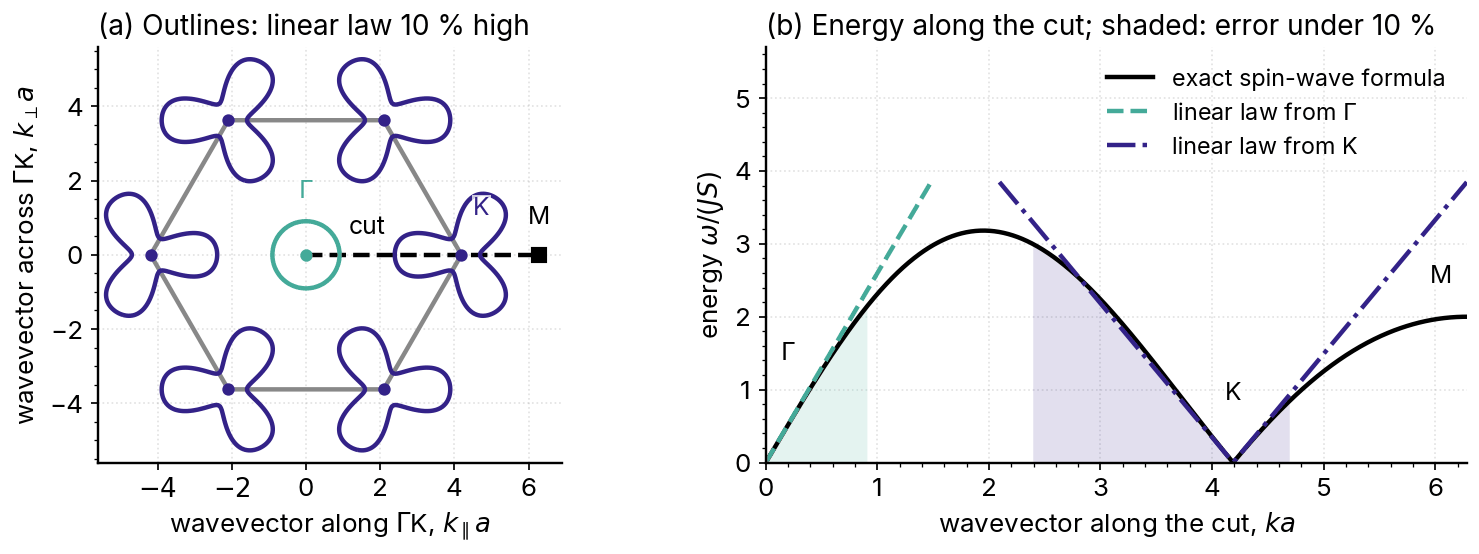

# How far does a linear magnon law reach?

The triangular-lattice Heisenberg antiferromagnet with 120-degree order has gapless spin waves at Γ and at the zone corners K. Near each zero, $\omega\approx cq$, where $q$ is the distance from that zero. To leading order in $1/S$, $c_\Gamma=2.60\,JSa$ and $c_K=1.84\,JSa$, with exchange $J$, spin length $S$, lattice spacing $a$ and $\hbar=1$. The outlines in panel (a) mark where these laws overshoot the full harmonic spectrum by 10 %.

## A disc and a trefoil

Around Γ the outline is almost a circle. Inversion symmetry forbids a relative correction linear in $q$, and the first one allowed is isotropic:

$$\omega\approx c_\Gamma q\left[1-\tfrac{11}{96}(qa)^2\right].$$

An overshoot of 10 % means that the bracket equals $1/1.1$, which gives $qa\approx0.89$, close to the radius drawn.

A single K point is not an inversion centre of the spectrum, so a threefold term enters one order earlier:

$$\omega\approx c_K q\left[1-\tfrac{\sqrt3}{12}\,qa\cos3\varphi+O(q^2a^2)\right].$$

At the K point on the cut, $\varphi$ is measured from the direction towards M. There the threefold term lowers the energy, and the outline pinches in to $qa\approx0.5$. At that distance the exact energy lies 9 % below $c_Kq$. The threefold term alone lowers it by about 7 %; higher orders supply the rest.

Towards Γ the sign is reversed. In panel (b), follow the black curve leftwards from K: it first runs above the dash-dotted line, then bends over and crosses it. The threefold term and the higher-order curvature oppose each other, which carries the 10 % limit out to the tip of the lobe. Measure that distance from K and compare it with the pinch on the other side.

## Choosing the range

For energies accurate to 10 % in every direction, use $qa\lesssim0.9$ around Γ and $qa\lesssim0.5$ around K. Along K–Γ alone, the left edge of the blue shading sets the limit, at an energy not far below the band maximum.

This longer range holds for the energy, not for its derivative. At that left edge, compare the slopes of the black and dash-dotted curves: the true group velocity is less than half of $c_K$, although the energies differ by only 10 %. A wave packet there needs the full dispersion.

The density of states is more forgiving close to K. The area inside a constant-energy contour is $\tfrac12\int q^2\,d\varphi$, and the leading $\cos3\varphi$ distortion integrates to zero. The first correction to the cone's count of states therefore comes one order later than the correction to its energy in a general direction.

These ranges test the linear laws against harmonic spin-wave theory; for small $S$, interactions between magnons can shift the spectrum itself.